**Flat Fermi level, yet more metal in the n⁺ layer: where does the enhancement come from?**

**Question**

I have a lightly doped layer (region 1) on an arsenic-doped n⁺ substrate (region 2) at 800 °C. The donor concentrations are 10¹⁶ cm⁻³ and 4 × 10¹⁹ cm⁻³. I model substitutional Pt as an acceptor with one level and want the ratio k = C₂/C₁ of its total concentrations at equilibrium.

For a donor-type metal with one level E_D, I have the formula

k = [1 + g exp((E_D − E_F2)/k_BT)] / [1 + g exp((E_D − E_F1)/k_BT)]

Here g is the degeneracy of the ionized state divided by that of the neutral state, and the energies are measured from the local band edge. But at equilibrium the electrons have one Fermi level throughout. What differs between the two regions, then? What does the formula become for an acceptor? And is there a model small enough that I can count every state by hand?

**Answer**

The Fermi level is flat, but the band edges are not, and the metal level moves with the band edges. For an acceptor the ratio is

k = [1 + g exp((E_F2 − E_A)/k_BT)] / [1 + g exp((E_F1 − E_A)/k_BT)]

One metal atom, two sites and six states are enough to obtain it. With the assumed parameters introduced below, the model gives k = 3.76.

**1. The model**

Take one site in region 1 and one site in region 2, with one metal atom that sits on either of them. The premises are these:

• Both regions are the same host crystal at the same temperature. The band gap, the densities of states and the position of the metal level relative to the band edges are the same in both.

• The atom has reached equilibrium between the sites. The path by which it moves then drops out of the ratio.

• The neutral atom has the same energy e₀ on both sites. Strain differences and binding to arsenic are left out of the model.

• The metal has one orbital. It holds one electron in the neutral state A⁰ and two electrons in the ionized state A⁻. Spin gives A⁰ two states, and the filled orbital gives A⁻ one state, so g = 1/2.

• The dopants fix the electron reservoir, and the metal atom does not change it.

Let u_j be the electrostatic potential energy of an electron in region j, and let μ be the common Fermi level on one absolute scale. All band energies in region j are shifted by u_j. As the local reference I use the intrinsic level E_i, defined as the Fermi-level position at which the electron concentration n equals the intrinsic concentration n_i. By the first premise, E_i lies at the same distance from the band edges in both regions.

Measured from the local E_i, the Fermi level is

F_j = μ − u_j

This is the quantity that differs between the regions. From here on, E_A is also measured from the local E_i. The difference F_j − E_A equals E_Fj − E_A measured from a band edge, because the change of reference cancels.

**2. Counting the six states**

The neutral atom has no net charge, so u_j does not enter its energy. To ionize it, one electron is taken from the reservoir at μ and put into the level at E_A + u_j. The cost is

E_A + u_j − μ = E_A − F_j

Define y_j = exp((F_j − E_A)/k_BT). After the common factor exp(−e₀/k_BT) is removed, the statistical weights are:

Site 1, A⁰, spin ↑: 1
Site 1, A⁰, spin ↓: 1
Site 1, A⁻: y₁
Site 2, A⁰, spin ↑: 1
Site 2, A⁰, spin ↓: 1
Site 2, A⁻: y₂

Their sum is Z = 4 + y₁ + y₂. The probabilities of finding the atom on each site are

P₁ = (2 + y₁)/Z
P₂ = (2 + y₂)/Z

and their ratio is

k = P₂/P₁ = (2 + y₂)/(2 + y₁) = (1 + y₂/2)/(1 + y₁/2)

This is the acceptor formula with g = 1/2. The neutral atom is found with probability 2/Z on either site. That is the small-model form of the statement that the neutral concentration is common to both regions. The whole difference between P₁ and P₂ comes from the ionized states.

**3. The two Fermi levels**

Let the arsenic donors be fully ionized, and let electrons and holes follow Boltzmann statistics. With hole concentration p and donor concentration N_j, neutrality and mass action read

n_j − p_j = N_j
n_j p_j = n_i²

Eliminating p_j gives n_j² − N_j n_j − n_i² = 0. The positive root is

n_j = N_j/2 + √(N_j²/4 + n_i²)

and the Fermi level follows from

F_j = k_BT ln(n_j/n_i)

For the model host I take an assumed intrinsic concentration n_i = 2 × 10¹⁸ cm⁻³ at 800 °C. Then:

n₁ = 2.005 × 10¹⁸ cm⁻³, F₁ = 0.231 meV
n₂ = 4.010 × 10¹⁹ cm⁻³, F₂ = 277 meV

Since μ is common, u₁ − u₂ = F₂ − F₁ = 277 meV. An electron, and likewise the extra charge of A⁻, has a lower potential energy in the n⁺ region by this amount.

**4. Numbers for the six states**

Put the acceptor level at an assumed 100 meV above E_i. With k_BT = 92.5 meV, the two ionization weights are y₁ = 0.340 and y₂ = 6.80. The probabilities are:

Site 1, A⁰, spin ↑: 0.0898
Site 1, A⁰, spin ↓: 0.0898
Site 1, A⁻: 0.0305
Site 2, A⁰, spin ↑: 0.0898
Site 2, A⁰, spin ↓: 0.0898
Site 2, A⁻: 0.610

Adding by site gives P₁ = 0.210 and P₂ = 0.790, hence k = 3.76. These numbers belong to the model with its assumed n_i and E_A. They are not measured properties of Pt.

**5. A form that shows what limits k**

Let r = n₂/n₁. Boltzmann statistics give exp((F₂ − F₁)/k_BT) = r, so y₂ = r y₁. Let f₁ = y₁/(2 + y₁) be the fraction of the metal in region 1 that is ionized. Then

k = (2 + r y₁)/(2 + y₁) = 1 + f₁(r − 1)

Here r = 20.0 and f₁ = 0.145. Because f₁ lies between 0 and 1 and r is greater than 1, k lies between 1 and r. The two ends have a direct meaning:

• If the level lies far below both Fermi levels, the metal is ionized in both regions. Then f₁ → 1 and k → n₂/n₁.

• If the level lies far above both Fermi levels, the metal is neutral in both regions. Then f₁ → 0 and k → 1.

Two further assumed level positions show the approach to these ends. A level 300 meV below E_i gives k = 18.6, and a level 500 meV above E_i gives k = 1.04.

The acceptor level E_A, measured from the local E_i, is varied in the plot of k, with the temperature held at 800 °C, the donor concentrations at 10¹⁶ and 4 × 10¹⁹ cm⁻³, and n_i at its assumed 2 × 10¹⁸ cm⁻³. As the level rises past F₁ and F₂, k falls from near n₂/n₁ to near 1.

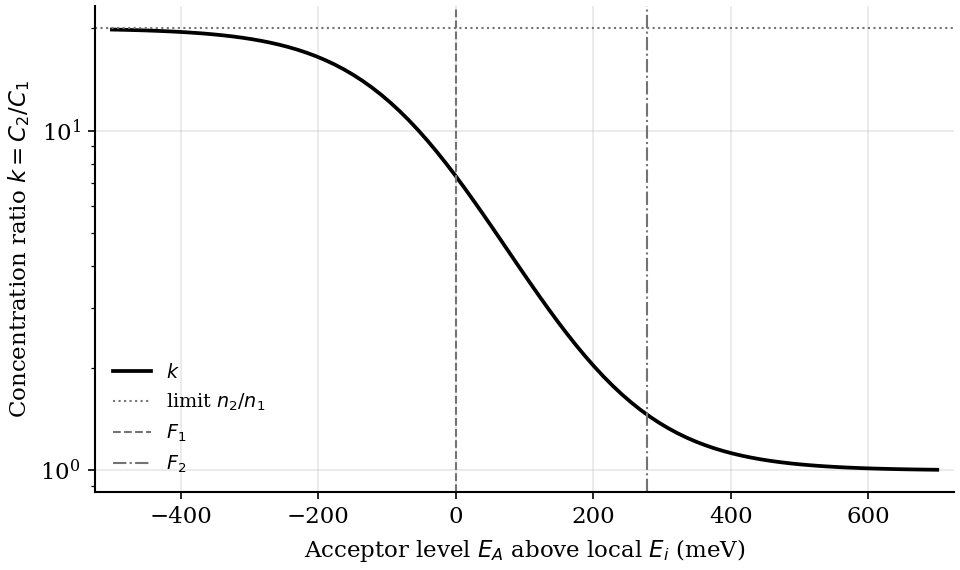

The same form can be solved for the doping. For a target k the electron ratio must be r = 1 + (k − 1)/f₁. The electron concentration is then n₂ = r n₁, and neutrality gives N₂ = n₂ − n_i²/n₂. With the acceptor level of section 4, a target of k = 8 needs N₂ = 9.86 × 10¹⁹ cm⁻³ under the same premises.

**6. The same k from the work done on the charge**

Here is a second route that does not start from the ratio of the two sums. At a place where the local Fermi level is F, the free energy of the atom on one site is

A(F) = e₀ − k_BT ln[2 + exp((F − E_A)/k_BT)]

Its derivative is dA/dF = −f(F), where

f(F) = 1/[1 + 2 exp((E_A − F)/k_BT)]

is the ionized fraction at that place. Now carry the atom reversibly from region 1 to region 2. When F rises by dF, the electron potential energy falls by dF. The mean charge of the atom is −q f, with q the elementary charge, so its free energy falls by f dF. The probability ratio is exp((A(F₁) − A(F₂))/k_BT), and therefore

k_BT ln k = ∫ f(F) dF, from F₁ to F₂

An atom that stayed ionized all the way would have f = 1 and would gain the full step F₂ − F₁, which gives k = r. The real gain in the model is smaller because the atom is neutral for part of the time. Averaged over the step, the ionized fraction is ln k/ln r = 0.442. It lies between the end values f₁ = 0.145 and f₂ = 0.773.

**7. From one atom to concentrations**

Replace the two single sites by M₁ sites in region 1 and M₂ sites in region 2. One atom is then found in the regions with probabilities in the ratio M₂(2 + y₂) : M₁(2 + y₁). Dividing by the numbers of sites gives the ratio of occupancies per site, which is again k. The site density is the same in both regions, so this is also the ratio of concentrations. For many independent atoms at low filling, each expected number is multiplied by the number of atoms, and k is unchanged.

Low filling matters here, and the two-site model shows how. Let each site hold at most one atom, and connect both sites to a common metal reservoir with activity λ, into which exp(−e₀/k_BT) is absorbed. The sum over states of site j is 1 + λz_j, with z_j = 2 + y_j. Its mean occupancy is

θ_j = λz_j/(1 + λz_j)

From this, θ_j/(1 − θ_j) = λz_j, and

θ₂/θ₁ = k (1 − θ₂)/(1 − θ₁)

As λ → 0, the ratio θ₂/θ₁ tends to k. At finite filling, k is the ratio of θ/(1 − θ) instead. For example, hold F₁ and F₂ fixed and set θ₁ = 0.1. Then θ₂ = 0.295, and the concentration ratio is 2.95 instead of 3.76.

**8. Comparison with the general statement**

Let the neutral and ionized states have any degeneracies g₀ and g₋. At low filling, a common metal chemical potential μ_M and a common site density N_s give the neutral concentration

C⁰ = N_s g₀ exp((μ_M − e₀)/k_BT)

No quantity in it depends on the region. The ionized concentration in region j is

C⁻_j = C⁰ (g₋/g₀) exp((E_A − F_j)/(−k_BT)) = C⁰ g exp((F_j − E_A)/k_BT)

Adding the two and taking the ratio of the regions gives the acceptor formula at the top, with g = g₋/g₀. The six-state model is the case g₀ = 2, g₋ = 1.

Your donor formula comes from the same orbital with a different pair of charge states. A neutral donor holds one electron, with two spin states. An ionized donor holds none, with one state. Ionization now moves an electron from E_D + u_j to μ and costs F_j − E_D. The weight of the ionized state is exp((E_D − F_j)/k_BT), so

k_donor = [1 + ½ exp((E_D − F₂)/k_BT)] / [1 + ½ exp((E_D − F₁)/k_BT)]

This is your expression with g = 1/2. The signs of the energies are reversed relative to the acceptor, while g keeps its meaning as ionized over neutral. With a donor level at an assumed 100 meV below E_i, the same two regions give k_donor = 0.863. The n⁺ region therefore holds less of this donor-type metal than the lightly doped region, and more of the acceptor-type metal.

**9. What this does to the lightly doped layer**

Suppose the metal starts with a uniform concentration C_s in both regions and none is lost. Let the n⁺ region be m times as thick as the lightly doped one, and treat both as uniform up to their common boundary. Conservation of metal requires

C₁ + m k C₁ = (1 + m) C_s

so that

C₁/C_s = (1 + m)/(1 + m k)

For m = 100 and the acceptor of section 4, C₁/C_s = 0.268. As m grows without limit, the ratio tends to 1/k = 0.266. A thicker n⁺ substrate thus cannot lower the equilibrium concentration in the layer below C_s/k. To go lower in this model at fixed temperature and fixed region 1, k itself must rise, which by k = 1 + f₁(r − 1) means a larger electron concentration in the substrate.